# The radiation-induced pair potential: limits, scaling and the $T^6/R$ term

Light induces a dipole in each of two polarizable particles, and each dipole then sits in the field radiated by the other. The resulting pair energy is proportional to the intensity. At short range it varies with the separation $R$ as $R^{-3}$ in a single beam and as $1/R$ in isotropic light. In blackbody radiation at temperature $T$, the coefficient of $1/R$ scales as $T^6$.

## Premises and dimensional analysis

SI units are used, with these premises:

- Particles A and B are point electric dipoles at rest in vacuum, separated by $\mathbf R=\mathbf r_B-\mathbf r_A=R\,\mathbf n$, with $\mathbf n$ a unit vector.
- Their response is linear and isotropic. The light is off resonance, and the polarizabilities $\alpha_A$ and $\alpha_B$ are taken as real. The polarizability volume is $v=\alpha/(4\pi\varepsilon_0)$.
- A beam has the field $\mathrm{Re}[E_0\,\mathbf e\,e^{i\mathbf k\cdot\mathbf r-i\omega t}]$, with a real unit polarization vector $\mathbf e$, wavenumber $k=\omega/c$ and intensity $I=\varepsilon_0cE_0^2/2$.
- Different beams are mutually incoherent, so their energies add. For many beams, $I$ is the sum of their intensities, equal to $c$ times the energy density.
- The pair energy is kept to first order in $I$ and to order $\alpha_A\alpha_B$ unless stated otherwise. It vanishes at infinite separation.

The ratio $I/c$ is an energy per volume, and $v_Av_B$ is a volume squared. With $R$ and $1/k$ as the remaining lengths, the energy must have the form

$$U=\frac{4\pi I v_Av_B}{cR^3}\,f(x,\text{angles}),\qquad x=kR, \tag{1}$$

where the factor $4\pi$ is a convention. A $1/R$ law requires $f\propto x^2$, and therefore carries a factor $k^2$.

## One beam

An oscillating dipole of amplitude $\mathbf d$ produces the field $-V_{ij}d_j$ at displacement $\mathbf R$. Repeated indices are summed, and the retarded dipole tensor is

$$V_{ij}=\frac{e^{ix}}{4\pi\varepsilon_0R^3}\Big[(1-ix)(\delta_{ij}-3n_in_j)-x^2(\delta_{ij}-n_in_j)\Big].$$

The time-averaged force on a particle of real polarizability is the gradient of $\alpha|\mathbf E|^2/4$, where $\mathbf E$ is the local field amplitude. At B this field is the incident wave plus the wave scattered by A. Their cross term gives B the energy

$$U_B=\tfrac12\alpha_A\alpha_BE_0^2\,\mathrm{Re}\big[e_ie_jV_{ij}\,e^{-i\mathbf k\cdot\mathbf R}\big].$$

The energy $U_A$ is the same with $\mathbf k$ reversed. The sum of the two forces derives from $U_B-U_A$, which contains $\sin(\mathbf k\cdot\mathbf R)$ and cancels between equal, opposite beams. Half the difference of the forces derives from the mean $(U_A+U_B)/2$, which defines the pair potential:

$$U=\frac{I\alpha_A\alpha_B}{\varepsilon_0c}\,e_ie_j\,\mathrm{Re}\,V_{ij}\,\cos(\mathbf k\cdot\mathbf R). \tag{2}$$

With $p=(\mathbf e\cdot\mathbf n)^2$ and $q=\mathbf k\cdot\mathbf n/k$, this has the form (1) with

$$f=\big[(1-3p)(\cos x+x\sin x)-(1-p)\,x^2\cos x\big]\cos qx .$$

**Near zone, $x\ll1$.** Expanding the trigonometric functions gives

$$f=(1-3p)-\frac{x^2}{2}\big[(1+p)+(1-3p)q^2\big]+O(x^4). \tag{3}$$

The leading term is the static $R^{-3}$ dipole interaction. For $v_Av_B>0$ it attracts when the polarization lies along the pair axis and repels when it lies across it.

**Far zone, $x\gg1$.** Collecting the highest powers of $x$ gives

$$U=-\frac{4\pi Iv_Av_Bk^2}{cR}\Big[(1-p)\cos x-(1-3p)\frac{\sin x}{x}+O(x^{-2})\Big]\cos qx .$$

For $p\neq1$ the potential oscillates under a $1/R$ envelope. The terms of $f$ carry the powers $1$, $x$ and $x^2$, so the zones meet at $x$ of order one.

## Isotropic light

For a fixed beam direction, the mean of $p$ over two orthogonal polarizations is $(1-q^2)/2$. For isotropic directions, $q$ is uniform between $-1$ and $1$. Hence

$$\langle p\rangle=\tfrac13,\qquad\langle q^2\rangle=\tfrac13,\qquad\langle pq^2\rangle=\tfrac1{15}.$$

The first of these cancels the $R^{-3}$ term in (3). The $x^2$ term survives with the coefficient $-(2/3+1/15)=-11/15$. The part $2/3$ comes from retardation of the scattered field, and the part $1/15$ from the phase difference of the incident wave between the particles.

To average at any $x$, introduce the Legendre polynomial $P_2=(3q^2-1)/2$. The polarization average turns $1-3p$ into $P_2$ and $1-p$ into $(2+P_2)/3$. The direction averages are spherical Bessel functions:

$$\langle\cos qx\rangle=j_0=\frac{\sin x}{x},\qquad-\langle P_2\cos qx\rangle=j_2=\Big(\frac3{x^3}-\frac1x\Big)\sin x-\frac{3\cos x}{x^2}.$$

Thus $\langle f\rangle=-j_2(\cos x+x\sin x)-\tfrac13(2j_0-j_2)x^2\cos x$. In double angles this becomes

$$U_{\rm iso}=-\frac{2\pi Iv_Av_B}{ck^3R^6}F(x),\qquad F=(3-5x^2+x^4)\sin2x-(6x-2x^3)\cos2x. \tag{4}$$

**Near zone.** The series is $F=\tfrac{22}{15}x^5-\tfrac{92}{105}x^7+\dots$, so

$$U_{\rm iso}=-\frac{11\,Ik^2\alpha_A\alpha_B}{60\pi\varepsilon_0^2cR}\Big[1-\frac{46}{77}x^2+O(x^4)\Big]. \tag{5}$$

In polarizability volumes the leading term is $-44\pi Ik^2v_Av_B/(15cR)$. It is attractive when the two polarizabilities have the same sign. By (4), the magnitude falls one tenth below this $1/R$ law at $x$ = 0.417, and the potential changes sign at $x$ = 1.84.

**Far zone.** The two highest powers in $F$ give

$$U_{\rm iso}=-\frac{2\pi Iv_Av_Bk}{cR^2}\Big[\sin2x+\frac2x\cos2x+O(x^{-2})\Big].$$

The envelope is now $R^{-2}$, and the period in $R$ is half a wavelength.

## The short-distance edge of the $1/R$ law

Equation (5) remains after a larger term has cancelled, so two further small parameters set its lower limit in $R$.

**Anisotropy.** Add one beam of intensity $\eta I$, polarized along the pair axis. By (3) it contributes $-8\pi\eta Iv_Av_B/(cR^3)$ in the near zone. Its ratio to the leading term of (5) is $30\eta/(11x^2)$, so it dominates below $x=\sqrt{30\eta/11}$. For $\eta$ = 0.01 this crossover lies at $x$ = 0.165.

**Repeated scattering.** Take identical particles, set $s=v/R^3$, and let $x\to0$. Each dipole then obeys $d_i=\alpha(E_0e_i-V_{ij}d_j)$. The solution multiplies the isolated dipole by $1/(1+s)$ across the axis and by $1/(1-2s)$ along it, which requires $s<1/2$. Each particle has the mean energy $-E_0\,\mathbf e\cdot\mathbf d/4$, so the isotropic average for the pair is

$$-\frac{4\pi Iv}{c}\Big[\frac{2}{3(1+s)}+\frac1{3(1-2s)}\Big]=-\frac{4\pi Iv}{c}\big[1+2s^2+O(s^3)\big].$$

The constant is the energy of the separated particles. The next term, $-8\pi Iv^3/(cR^6)$, survives the average and equals the leading term of (5) at

$$R_m=\Big(\frac{30\,v}{11\,k^2}\Big)^{1/5}. \tag{6}$$

In isotropic light the $1/R$ law therefore holds for $R_m\ll R\ll1/k$. Neither edge depends on the intensity.

**Model oxide particles.** A sphere of radius $r\ll1/k$ and relative permittivity $\varepsilon$ has $v=r^3(\varepsilon-1)/(\varepsilon+2)$. Take two such spheres as point dipoles, with an assumed radius of 5 nm and an assumed permittivity of 2. In isotropic light of wavelength 1000 nm, $R_m$ is 18.5 nm, and the one-tenth departure from the $1/R$ law lies at 66.3 nm. At a total intensity of 10¹⁰ W/m² and a separation of 50 nm, equation (4) gives −1.39 × 10⁻⁹ eV.

## Blackbody radiation

Take identical atoms whose $v$ is, for now, independent of frequency. Temperature supplies the length $\lambda_T=\hbar c/(k_BT)$ and the parameter $y=2\pi R/\lambda_T$. By Planck's law, the thermal photons in an interval $dk$ carry

$$dI=\frac{\hbar c^2}{\pi^2}k^3N\,dk,\qquad N=\frac1{e^{k\lambda_T}-1}.$$

This light is isotropic and unpolarized, so (4) applies to each interval. The thermal part of the pair potential is

$$\Delta U=-\frac{2\hbar cv^2}{\pi R^6}\int_0^\infty N\,F(kR)\,dk\equiv-\frac{k_BT\,v^2}{R^6}\,G(y). \tag{7}$$

A term $y^m$ in the dimensionless function $G$ scales as $T^{m+1}R^{m-6}$. A $1/R$ term has $m=5$ and must therefore scale as $T^6$.

To evaluate $G$, write $F(kR)=\mathcal D\sin2kR$ with the operator

$$\mathcal D=3-3R\,\partial_R+\tfrac54R^2\partial_R^2-\tfrac14R^3\partial_R^3+\tfrac1{16}R^4\partial_R^4 ,$$

which keeps its form when $R$ is replaced by $y$. The standard integral

$$\int_0^\infty N\sin2kR\,dk=\frac{\pi}{2\lambda_T}\Big(\coth y-\frac1y\Big)$$

and the result $\mathcal D\,y^{-1}=23/(2y)$ then give

$$G(y)=\mathcal D\coth y-\frac{23}{2y}. \tag{8}$$

### Short distance or low temperature

For $y\ll1$, use

$$\coth y-\frac1y=\frac y3-\frac{y^3}{45}+\frac{2y^5}{945}-\frac{y^7}{4725}+\dots$$

The operator $\mathcal D$ annihilates $y$ and $y^3$, and multiplies $y^5$ by $11/2$ and $y^7$ by $69/2$. Hence $G$ starts as $11y^5/945$, and

$$\Delta U=-\frac{C_T}{R}\Big[1-\frac{69}{110}y^2+O(y^4)\Big],\qquad C_T=\frac{352\pi^5}{945}\,\frac{v^2(k_BT)^6}{(\hbar c)^5}. \tag{9}$$

The same coefficient follows from (5) on inserting the total intensity and the intensity-weighted mean of $k^2$:

$$I=\frac{\pi^2\hbar c^2}{15\lambda_T^4},\qquad\overline{k^2}=\frac{40\pi^2}{21\lambda_T^2}.$$

Four powers of $T$ thus come from the intensity and two from $k^2$. The repeated-scattering term contains no $k$ and scales as $T^4/R^6$. Its crossover is (6) with $\overline{k^2}$ in place of $k^2$.

### Long distance or high temperature

For $y\gg1$, use $\coth y=1+2e^{-2y}+\dots$ to obtain

$$G=3-\frac{23}{2y}+2(3+6y+5y^2+2y^3+y^4)\,e^{-2y}+\dots \tag{10}$$

The leading energy is $-3k_BTv^2/R^6$, which contains no $\hbar$. The two asymptotes of $G$, namely $11y^5/945$ and $3$, cross at $y$ = 3.04.

### Comparison with the vacuum dispersion energy

For ground-state atoms with lowest transition frequency $\omega_0$ and $R\gg c/\omega_0$, the zero-temperature energy is the Casimir–Polder potential

$$U_{\rm CP}=-\frac{23\hbar cv^2}{4\pi R^7}=-\frac{k_BT\,v^2}{R^6}\,\frac{23}{2y}.$$

It cancels the second term of (10). At large $y$ the total $U_{\rm CP}+\Delta U$ therefore approaches $-3k_BTv^2/R^6$ with exponentially small corrections.

The ratio of the two parts is $\Delta U/U_{\rm CP}=2yG/23$, which starts as $(22/23)\,y^6/945$ and reaches one at $y$ = 7.66. Where both (9) and the Casimir–Polder law hold, the $T^6/R$ term is thus a small addition to the vacuum energy.

### Frequency dependence of the polarizability

Give the atom a single transition, so that $v(\omega)=v/(1-\omega^2/\omega_0^2)$, and define $\theta=k_BT/(\hbar\omega_0)$. The off-resonance premise requires $\theta\ll1$, and we retain the modes below $\omega_0/2$.

With $z=k\lambda_T$, the squared polarizability gains the factor $1+2\theta^2z^2+\dots$. The $1/R$ term weights the modes by $z^5/(e^z-1)$. For small $\theta$ the cutoff $z=1/(2\theta)$ lies in the exponential tail of this weight, so the integrals of the expansion are extended to infinity:

$$\int_0^\infty\frac{z^5\,dz}{e^z-1}=\frac{8\pi^6}{63},\qquad\int_0^\infty\frac{z^7\,dz}{e^z-1}=\frac{8\pi^8}{15}.$$

Their ratio is $21\pi^2/5$, and so

$$C_T\;\to\;C_T\Big[1+\frac{42\pi^2}{5}\theta^2+O(\theta^4)\Big]. \tag{11}$$

## Numbers for a model caesium atom

Represent caesium by a single-transition atom with an assumed static polarizability volume of 0.06 nm³ and an assumed transition energy of 1.5 eV. All values below belong to this model.

At 300 K, the thermal length $\lambda_T$ is 7630 nm and $C_T$ is 4.09 × 10⁻²² eV nm. The parameter $\theta$ is 0.0172, so the correction in (11) raises $C_T$ by 2.5 percent. The modes beyond the cutoff hold a fraction 5.1 × 10⁻⁸ of the weight. The $\theta^2$ term reaches one tenth at 605 K.

The table uses (7) and (8) with the static polarizability. Its last column is the ratio of $\Delta U$ to the leading term of (9).

| $R$ (nm) | $y$ | $\Delta U$ (eV) | $\Delta U/(-C_T/R)$ |
|---|---|---|---|
| 100 | 0.0823 | −4.08 × 10⁻²⁴ | 0.996 |
| 300 | 0.247 | −1.31 × 10⁻²⁴ | 0.963 |
| 1000 | 0.823 | −2.73 × 10⁻²⁵ | 0.666 |
| 3000 | 2.47 | −1.33 × 10⁻²⁶ | 0.0973 |
| 10000 | 8.23 | −1.49 × 10⁻²⁸ | 0.00365 |

The $1/R$ window opens at $R_m$ = 13.8 nm. The magnitude of $\Delta U$ falls one tenth below $C_T/R$ at 501 nm, and the short- and long-distance asymptotes cross at 3690 nm.

Compared with its asymptotes $C_T/R$ and $3k_BTv^2/R^6$, the full $-\Delta U$ from (7) and (8) is smaller at every separation plotted, here for the model atom at 300 K with the static polarizability. It follows the $1/R$ law closely up to about 500 nm and lies well below both asymptotes where they cross. Beyond the crossing it approaches the $R^{-6}$ law only slowly, because of the term $-23/(2y)$ in (10).

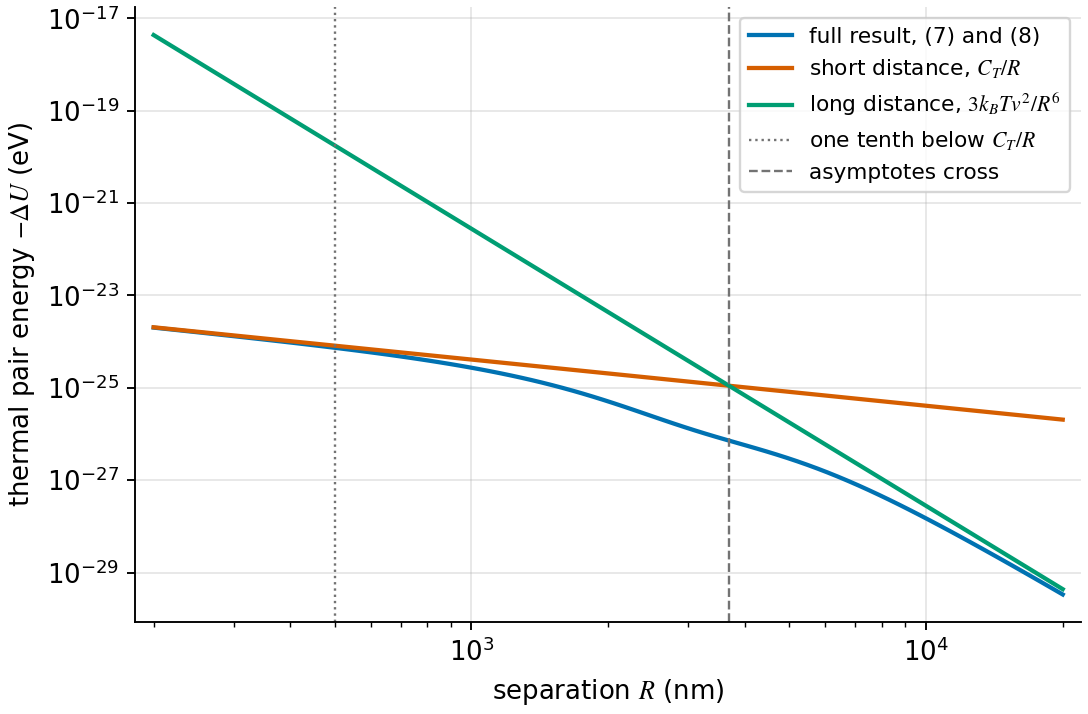

The length $c/\omega_0$ is 132 nm. At 1000 nm the Casimir–Polder law gives −1.30 × 10⁻²¹ eV, of which the thermal part is a fraction 2.10 × 10⁻⁴. The two parts become equal at 9310 nm.

The thermal energy of the pair thus passes through three regimes:

| Range | Leading term | Scaling |
|---|---|---|
| $v^{1/3}\ll R\ll R_m$ | $-8\pi Iv^3/(cR^6)$ | $T^4/R^6$ |
| $R_m\ll R\ll\lambda_T/2\pi$ | $-C_T/R$ | $T^6/R$ |
| $R\gg\lambda_T/2\pi$ | $-3k_BTv^2/R^6$ | $T/R^6$ |

With the static polarizability, doubling the temperature multiplies $C_T$ by 64, halves the upper edge of the $1/R$ window and multiplies its lower edge by $2^{-2/5}$. Heating therefore strengthens the $1/R$ term while the ratio of the upper edge to the lower edge shrinks as $T^{-3/5}$.